# Optical energy per bit of a receiverless photodetector

## 1. Circuit and conventions

- A silicon photodiode drives a transistor gate through a short wire, with no amplifier. The anode, the wire and the gate form one conductor, the **node**, at potential $v$.
- The cathode sits at a fixed bias $V_B$. Before each bit the node is reset to $v=0$ and then disconnected from the reset source.
- A light pulse must raise the node from $0$ to at least $V$, with $V<V_B$, so the diode is still reverse biased when the node reaches $V$.
- $E$ is the optical energy arriving at the detector in one pulse. "Per bit" means per bit that carries a pulse.
- $\eta$ is the external quantum efficiency: collected electron–hole pairs per arriving photon. It is constant over the swing.
- $\nu=c/\lambda$, with $\lambda$ the vacuum wavelength; $e>0$ is the elementary charge.
- Premises: no avalanche gain, all collected charge arrives before the bit is read, no leakage (lifted in section 7), and capacitances independent of voltage (lifted in problem 3).

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| wavelength | $\lambda$ | 850 nm | given |
| photodiode capacitance | $C_{pd}$ | 5 fF | given |
| swing | $V$ | 0.6 V | given |
| bias | $V_B$ | 1.2 V | assumed |
| quantum efficiency | $\eta$ | 0.5 | assumed |
| wire capacitance per length | $c_w$ | 0.2 fF/µm | assumed |
| wire length | $L$ | 10 µm | assumed |
| gate capacitance | $C_g$ | 1 fF | assumed |

The wire capacitance is $C_w=c_wL$. Results that use the assumed entries belong to this model circuit.

**Photon energy.** $h\nu=hc/\lambda=$ 1.46 eV. The band gap of silicon is $E_g=$ 1.12 eV at 300 K (compiled value, Wing 2021). Hence $E_g<h\nu<2E_g$: the energy of one photon suffices for one pair across the gap, but not for two. Without avalanche gain this gives $\eta\le 1$.

## 2. Wrong attempt

**This attempt is wrong. Its result must not be used.**

W1. A pulse of energy $E$ contains $E/(h\nu)$ photons and delivers the charge

$$Q=\frac{\eta e E}{h\nu}.$$

W2. The photodiode has capacitance $C_{pd}$, so a swing $V$ needs the charge

$$Q=C_{pd}V.$$

W3. Equating the two gives

$$E_{\text{wrong}}=\frac{C_{pd}V\,h\nu}{\eta e}.$$

W4. In numbers, $E_{\text{wrong}}=$ 8.75 fJ. **(Wrong.)**

## 3. The symptom

Shrink the photodiode and leave the wire and gate as they are. Then

$$\lim_{C_{pd}\to0}E_{\text{wrong}}=0 .$$

A pulse without photons would lift a wire and a gate through $V$. Yet these two must receive the charge $(C_w+C_g)V>0$, and the photocurrent is the one source of charge while the node is disconnected. The result violates charge conservation.

The same symptom shows in a count of elementary charges:

- collected from the wrong pulse: 1.87 × 10⁴;
- taken up by the photodiode capacitance at swing $V$: the same number;
- left for the wire and gate: zero;
- needed by the wire and gate: 1.12 × 10⁴.

## 4. The faulty line

The fault is in **W2**. It sets the charge of the whole node equal to the charge on one of its three capacitances. W1 holds, and the algebra of W3 follows from its inputs.

The anode cannot change its potential alone: wire and gate are the same conductor. The line must read

$$Q=(C_{pd}+C_w+C_g)V .$$

## 5. Mended derivation

**Step 1: charge on the node.** Each capacitance joins the node to a conductor at fixed potential: $V_B$ for the photodiode, ground for the wire and gate. The node charge is

$$q(v)=C_{pd}(v-V_B)+C_wv+C_gv .$$

Subtract the value after reset:

$$q(V)-q(0)=(C_{pd}+C_w+C_g)V\equiv CV .$$

The bias $V_B$ cancels. The capacitances add although their far plates sit at different potentials, because those potentials stay fixed.

**Step 2: charge from light.** In each collected pair the hole goes to the anode and the electron to the cathode. The node gains $+e$ per pair. With optical power $P(t)$ and photocurrent $i(t)$,

$$\int i\,dt=\frac{\eta e}{h\nu}\int P\,dt=\frac{\eta eE}{h\nu}.$$

The pulse shape drops out; the pulse energy remains.

**Step 3: swing.** Charge conservation on the disconnected node gives

$$\Delta v=\frac{\eta eE}{h\nu\,C}.$$

**Step 4: bound.** The requirement $\Delta v\ge V$ becomes

$$\boxed{E\ \ge\ E_{\min}=\frac{CV\,h\nu}{\eta e},\qquad C=C_{pd}+C_w+C_g}$$

Equality holds when the pulse produces exactly the swing $V$.

**Equivalent form.** With the responsivity $\mathcal R=\eta e/(h\nu)$, here 0.343 A/W, the bound is $E_{\min}=CV/\mathcal R$.

**Check of the limit.** For $C_{pd}\to0$,

$$E_{\min}\to\frac{(C_w+C_g)V\,h\nu}{\eta e}>0,$$

which is the energy that charges the wire and gate. The symptom is gone.

What pulse energy remains when the photodiode shrinks but the wire and gate do not? The plot shows $E_{\min}$ and the wrong result $E_{\text{wrong}}$ against $C_{pd}$, with $C_w=$ 2 fF, $C_g=$ 1 fF, $V=$ 0.6 V, $\eta=$ 0.5 and $\lambda=$ 850 nm held fixed. The two lines are parallel, but at $C_{pd}=0$ the wrong one reaches zero while $E_{\min}$ keeps the 5.25 fJ that charge the wire and gate.

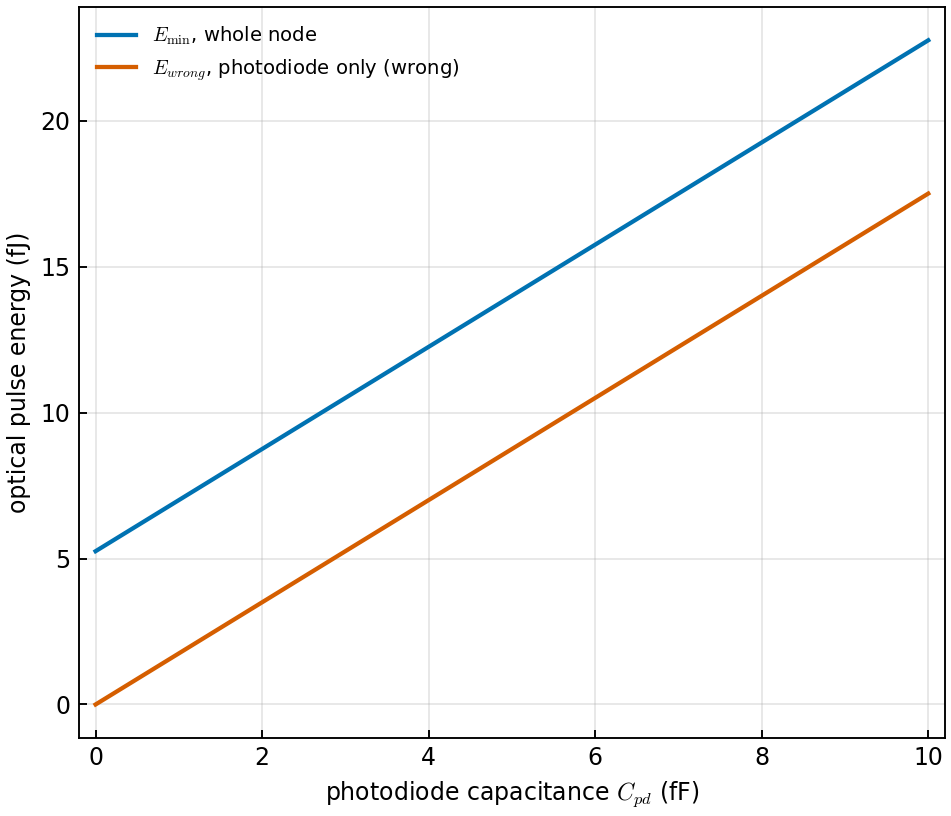

## 6. Size of the error

The total capacitance is $C=$ 8 fF. Each part contributes in proportion to its capacitance:

| Part | Capacitance (fF) | Charge (fC) | Optical energy (fJ) |
|---|---|---|---|
| photodiode | 5 | 3 | 8.75 |
| wire | 2 | 1.20 | 3.50 |
| gate | 1 | 0.600 | 1.75 |
| **node** | 8 | 4.80 | **14.0** |

The ratio of the right to the wrong energy is

$$\frac{E_{\min}}{E_{\text{wrong}}}=\frac{C}{C_{pd}}=1+\frac{C_w+C_g}{C_{pd}},$$

here 1.60. The wrong attempt misses 5.25 fJ, which is 37.5 percent of the energy needed. The ratio contains neither $\eta$ nor $\lambda$ nor $V$, so a better detector efficiency does not repair the slip.

**Effect on the circuit.** Insert $E_{\text{wrong}}$ into step 3:

$$\Delta v_{\text{wrong}}=V\,\frac{C_{pd}}{C}.$$

The node rises by 0.375 V instead of 0.6 V.

**Cost of wire.** Differentiating the bound with respect to $L$ gives

$$\frac{dE_{\min}}{dL}=\frac{c_wV\,h\nu}{\eta e},$$

here 0.350 fJ per µm of wire.

**Average over a bit stream.** If a fraction $p$ of the bits carries a pulse and the node is reset before every bit, the mean optical energy per bit is $pE_{\min}$. For $p=1/2$ it is 7.00 fJ. The ratio of right to wrong energy is unchanged.

## 7. What leakage adds

Let a conductance $G$ drain the node toward its reset level. The photocurrent has the constant value $i_0$ during the bit time $T_b$, and the node is read at the end. Then

$$C\frac{dv}{dt}=i_0-Gv,\qquad v(T_b)=\frac{i_0}{G}\left(1-e^{-x}\right),\qquad x=\frac{GT_b}{C}.$$

Set $v(T_b)=V$, solve for $i_0$, and use $E=i_0T_b\,h\nu/(\eta e)$:

$$E=E_{\min}\,\frac{x}{1-e^{-x}}=E_{\min}\left(1+\frac x2+\dots\right).$$

Since $1-e^{-x}<x$ for $x>0$, this leakage raises the energy. The bound of section 5 is recovered for $x\to0$.

With an assumed $G=$ 100 nA/V and an assumed $T_b=$ 100 ps, $x=$ 0.00125 and the energy rises by 0.0625 percent. In this model the leakage correction is smaller than the error from the omitted capacitances.

## 8. Problems

**Problem 1.** The photodiode capacitance is halved; wire and gate stay. By what factor does the pulse energy fall?

*Solution.* The wrong formula gives $1/2$. The node capacitance gives

$$\frac{C_{pd}/2+C_w+C_g}{C_{pd}+C_w+C_g},$$

here 0.688. The wire and gate contributions do not shrink with the diode.

**Problem 2.** The pulse may carry at most $E_{\max}=$ 20 fJ. How long may the wire be?

*Solution.* Set $E_{\min}=E_{\max}$ and solve for $L$:

$$L_{\max}=\frac1{c_w}\left(\frac{\eta eE_{\max}}{h\nu\,V}-C_{pd}-C_g\right).$$

The result is 27.1 µm.

**Problem 3.** Let the photodiode be an abrupt junction with an assumed built-in potential $\phi=$ 0.8 V. Its capacitance is $C_{pd}$ at reset and changes with the node potential as

$$C_j(v)=C_{pd}\sqrt{\frac{S}{S-v}},\qquad S=\phi+V_B .$$

Find the pulse energy.

*Solution.* The rising node reduces the reverse bias, so $C_j$ grows during the swing. The junction takes up

$$Q_j=\int_0^VC_j\,dv=2C_{pd}\left(S-\sqrt{S(S-V)}\right).$$

This replaces $C_{pd}V$ in step 1:

$$E_{\min}=\frac{h\nu}{\eta e}\left[Q_j+(C_w+C_g)V\right].$$

The mean junction capacitance $Q_j/V$ is 5.44 fF, and the pulse energy is 14.8 fJ. Using the reset value of the junction capacitance for the whole swing gives too small an energy.